# Resistance spread of a source-drain extension: response to six changes

An extension that holds $M$ dopants on average, in $k$ slabs in series, has to leading order a relative resistance spread $1/\sqrt M$. Its mean resistance exceeds that of a uniformly doped bar by the fraction $k/M$. Both results are derived here for a model SiGe p-channel extension and then used to predict what happens when one condition is changed.

## Model

1. The extension is a bar of length $L$ and cross-section $A=WH$ with mean boron density $N$, so $M=NAL$. Each boron atom is ionised and supplies one hole of charge $q$.
2. The bar consists of $k$ equal slabs of length $\ell=L/k$. Their dopant counts $n_i$ are independent Poisson variables with mean $m=M/k=NA\ell$.
3. The length $\ell$ exceeds the screening length. Each slab is taken as neutral, with its $n_i$ holes spread evenly through it.
4. Conduction is ohmic, with a mobility $\mu$ that does not depend on the count or on $N$.
5. An empty slab would have infinite resistance, so averages are taken over devices with every $n_i\ge1$. The slabs remain independent under this condition, which excludes a fraction $1-(1-e^{-m})^k$ of the devices.

A slab has hole density $n_i/(A\ell)$ and therefore resistance $\ell^2/(q\mu n_i)$. Adding the slabs gives

$$\frac{R}{R_0}=\frac1k\sum_{i=1}^{k}\frac{m}{n_i},\qquad R_0=\frac{L}{q\mu NA},\tag{1}$$

where $R_0$ is the resistance of the uniform bar. We follow three quantities: the standard deviation $\sigma_R$, the relative spread $s=\sigma_R/\langle R\rangle$, and the mean excess $b=\langle R\rangle/R_0-1$.

## Spread and mean excess

Define the single-slab moments

$$u_p=\left\langle\left(\frac mn\right)^p\right\rangle=\frac{1}{e^m-1}\sum_{n=1}^{\infty}\left(\frac mn\right)^p\frac{m^n}{n!}.\tag{2}$$

Means and variances of independent slabs add, so

$$b=u_1-1,\qquad s=\frac{\sqrt{u_2-u_1^2}}{u_1\sqrt k},\qquad \sigma_R=s\,(1+b)\,R_0.\tag{3}$$

Values obtained from (2) and (3) are called *summed* below.

For large $m$, write $n=m(1+\delta)$. The Poisson moments are $\langle\delta\rangle=0$, $\langle\delta^2\rangle=1/m$, $\langle\delta^3\rangle=1/m^2$ and $\langle\delta^4\rangle=3/m^2+1/m^3$, and the fifth and sixth are of order $m^{-3}$. By the Chernoff bound, counts with $|\delta|>1/2$ have a probability exponentially small in $m$. We can therefore average the expansions

$$\frac mn=1-\delta+\delta^2-\delta^3+\delta^4-\dots,\qquad \frac{m^2}{n^2}=1-2\delta+3\delta^2-4\delta^3+5\delta^4-\dots$$

term by term to obtain the asymptotic series

$$u_1=1+\frac1m+\frac2{m^2}+\dots,\qquad u_2=1+\frac3m+\frac{11}{m^2}+\dots$$

The single-slab variance is $u_2-u_1^2=1/m+6/m^2+\dots$, and with $km=M$ equation (3) becomes

$$s=\frac{1}{\sqrt M}\left(1+\frac2m+\dots\right),\quad b=\frac kM\left(1+\frac2m+\dots\right),\quad \sigma_R=\frac{R_0}{\sqrt M}\left(1+\frac3m+\dots\right).\tag{4}$$

For $m\gg1$ the leading terms give the rules used for prediction:

$$s\simeq\frac1{\sqrt{NAL}},\qquad b\simeq\frac1{NA\ell},\qquad \sigma_R\simeq\frac{L^{1/2}}{q\mu\,(NA)^{3/2}}.\tag{5}$$

**The relative spread is set by the count in the whole extension, and the mean excess by the count in one slab.** The spread comes from the term linear in $\delta$, which averages over all slabs. The excess comes from the quadratic term, which is positive in each slab and does not cancel.

## Baseline

The boron density is 10²⁰ cm⁻³. The following are assumed parameters, so all numerical results belong to the model:

- $L$ = 10 nm, $W$ = 20 nm, $H$ = 5 nm and $\ell$ = 2.5 nm;
- $\mu$ = 40 cm²/(V s);
- relative permittivity $\varepsilon_r$ = 13;
- one parabolic, fully degenerate hole band, with mass $m^*$ equal to 0.5 electron masses.

The Thomas-Fermi screening length is

$$\lambda=\sqrt{\frac{2\varepsilon_r\varepsilon_0E_F}{3q^2N}},\qquad E_F=\frac{\hbar^2(3\pi^2N)^{2/3}}{2m^*}.$$

It equals 0.867 nm, shorter than $\ell$ as premise 3 requires.

The baseline has $M$ = 100, $k$ = 4, $m$ = 25 and $R_0$ = 1560 Ω. The rules (5) give $s$ = 10 % and $b$ = 4 %. The summed values are $s$ = 11.0 %, $b$ = 4.37 % and $\sigma_R$ = 179 Ω.

## Five changes, by reasoning

In each case, which way do $s$, $b$ and $\sigma_R$ move, and by what factor?

**1. Double the boron density.** Both counts, $M$ and $m$, double. The spread falls by a factor $\sqrt2$ and the excess halves. Since $R_0$ also halves, $\sigma_R$ falls by $2\sqrt2$.

**2. Halve the width.** Both counts halve and $R_0$ doubles. The spread rises by $\sqrt2$, the excess doubles, and $\sigma_R$ rises by $2\sqrt2$.

**3. Double the length at fixed $\ell$.** There are twice as many slabs of the same kind, so the excess stays put. The mean and the variance of $R$ both double. Hence $\sigma_R$ rises by $\sqrt2$ while $s$ falls by $\sqrt2$: the absolute and relative spreads move in opposite directions.

**4. Double $\ell$ at fixed $L$.** Neighbouring slabs now pool their holes. Because

$$\frac1{n_1}+\frac1{n_2}-\frac4{n_1+n_2}=\frac{(n_1-n_2)^2}{n_1n_2(n_1+n_2)}\ge0,$$

pooling lowers the resistance of any pair with unequal counts. The count $m$ doubles, so the excess halves. The count $M$ is unchanged, so $s$ and $\sigma_R$ stay put at leading order. A prediction of $b$ thus needs a value of $\ell$, whereas the leading prediction of $s$ does not.

**5. Activate a fraction $f$ = 0.8 of the boron.** Let each atom be active independently with probability $f$, and let inactive atoms have no effect. The generating function $e^{m(z-1)}$ of the count becomes $e^{m(1-f+fz-1)}=e^{fm(z-1)}$. The active count is again Poisson, with mean $fm$, so random activation is equivalent to replacing $N$ by $fN$. The spread rises by $f^{-1/2}$, the excess by $f^{-1}$, and $\sigma_R$ by $f^{-3/2}$.

## The same five changes, by calculation

The entries for $s$, $b$ and $\sigma_R$ are ratios of the changed value to the baseline value. "Rule" uses (5) for both, and "summed" uses (2) and (3) for both.

| Change | $m$ | $s$, rule | $s$, summed | $b$, rule | $b$, summed | $\sigma_R$, rule | $\sigma_R$, summed |
|---|---|---|---|---|---|---|---|
| 1. Density doubled | 50 | 0.707 | 0.672 | 0.500 | 0.478 | 0.354 | 0.329 |
| 2. Width halved | 12.5 | 1.41 | 1.65 | 2 | 2.24 | 2.83 | 3.47 |
| 3. Length doubled | 25 | 0.707 | 0.707 | 1 | 1 | 1.41 | 1.41 |
| 4. Slab length doubled | 50 | 1 | 0.951 | 0.500 | 0.478 | 1 | 0.930 |
| 5. Partial activation | 20 | 1.12 | 1.15 | 1.25 | 1.28 | 1.40 | 1.46 |

The brackets in (4) account for the direction of the differences, since each grows as $m$ falls. Changes 2 and 5 lower $m$, and their summed ratios lie above the rule. Changes 1 and 4 raise $m$, and theirs lie below it. Change 3 leaves $m$ alone, and the two columns agree.

The plot below follows $s$ and $b$ as the boron density varies at the baseline geometry, with $k$ = 4 slabs, so that $m$ runs from 5 to 75. On logarithmic axes the rules (5) are straight lines, of slope $-1/2$ for the spread and $-1$ for the excess. The summed curves lie above them and approach them at high density, where each slab holds many dopants.

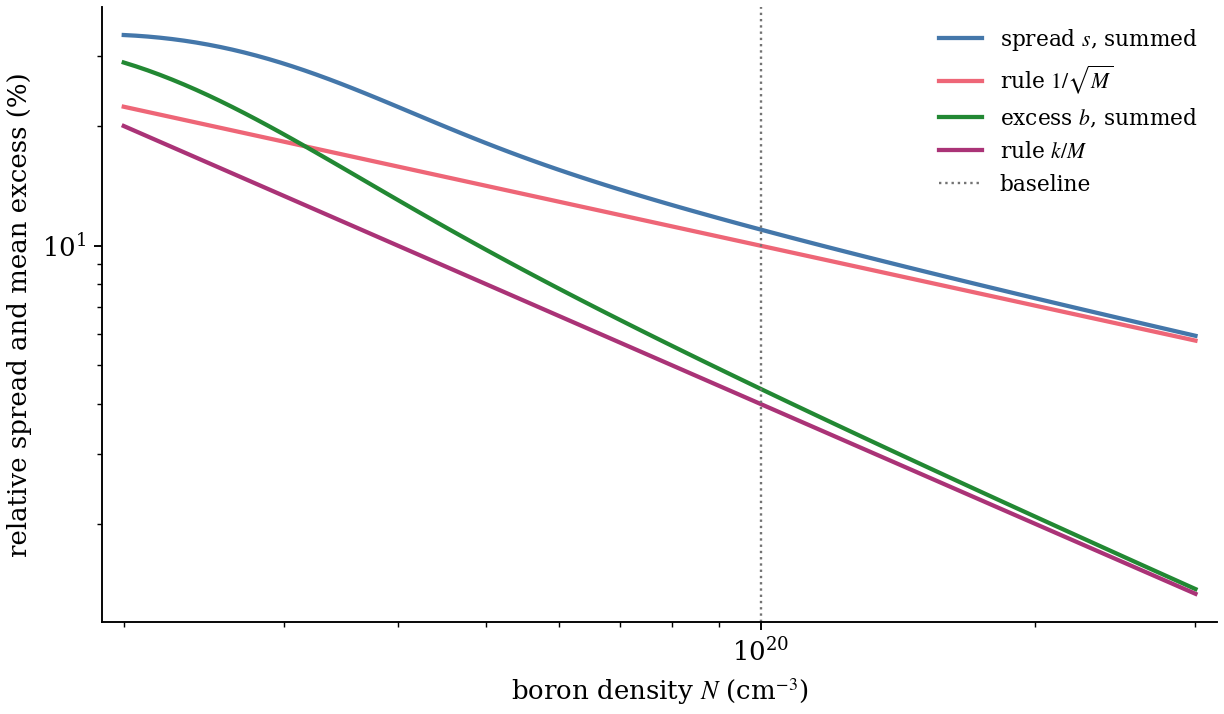

In change 4 the whole response of $s$ comes from the bracket. The factor $1+2/m$ predicts a ratio of 0.963, against the summed 0.951.

Since $\lambda\propto N^{-1/6}$, the longest screening length occurs in change 5. It is 0.900 nm, still below $\ell$. The smallest slab count occurs in change 2, where premise 5 excludes a fraction 1.49 × 10⁻⁵ of the devices.

## A sixth change: fix the total count

Let every device contain the same number $M$ of dopants, each placed in a slab at random. This replaces the independent counts of premise 2 by multinomial ones.

**Reasoning.** Now $\sum_i\delta_i=0$, so the linear term drops out of (1) and the spread must fall. For large $M$ at fixed $k$, what remains is

$$\frac R{R_0}\simeq1+\frac1k\sum_i\delta_i^2=1+\frac{\chi^2}{M},\qquad \chi^2=\sum_i\frac{(n_i-m)^2}{m}.$$

By Pearson's theorem, $\chi^2$ has $k-1$ degrees of freedom in this limit, with mean $k-1$ and variance $2(k-1)$. Therefore

$$b\simeq\frac{k-1}{M},\qquad s\simeq\frac{\sqrt{2(k-1)}}{M}.\tag{6}$$

Starting from the two-slab extension of change 4, the predicted factors are $1/2$ for $b$ and $\sqrt{2/M}$ = 0.141 for $s$.

**Calculation.** With $n$ dopants in the first of two slabs, (1) gives $R/R_0=M^2/[4n(M-n)]$. The weights are $\binom Mn/(2^M-2)$ for $1\le n\le M-1$. Summing over $n$, the spread falls from 10.4 % to 1.48 %, a factor 0.142. The excess falls from 2.09 % to 1.03 %, a factor 0.495.

Comparing (6) with (4) separates the two sources of variability. The $1/\sqrt M$ spread comes from fluctuations of the total count. Of the mean excess $k/M$, the part $1/M$ comes from the total count, and the part $(k-1)/M$ comes from its uneven division among the slabs.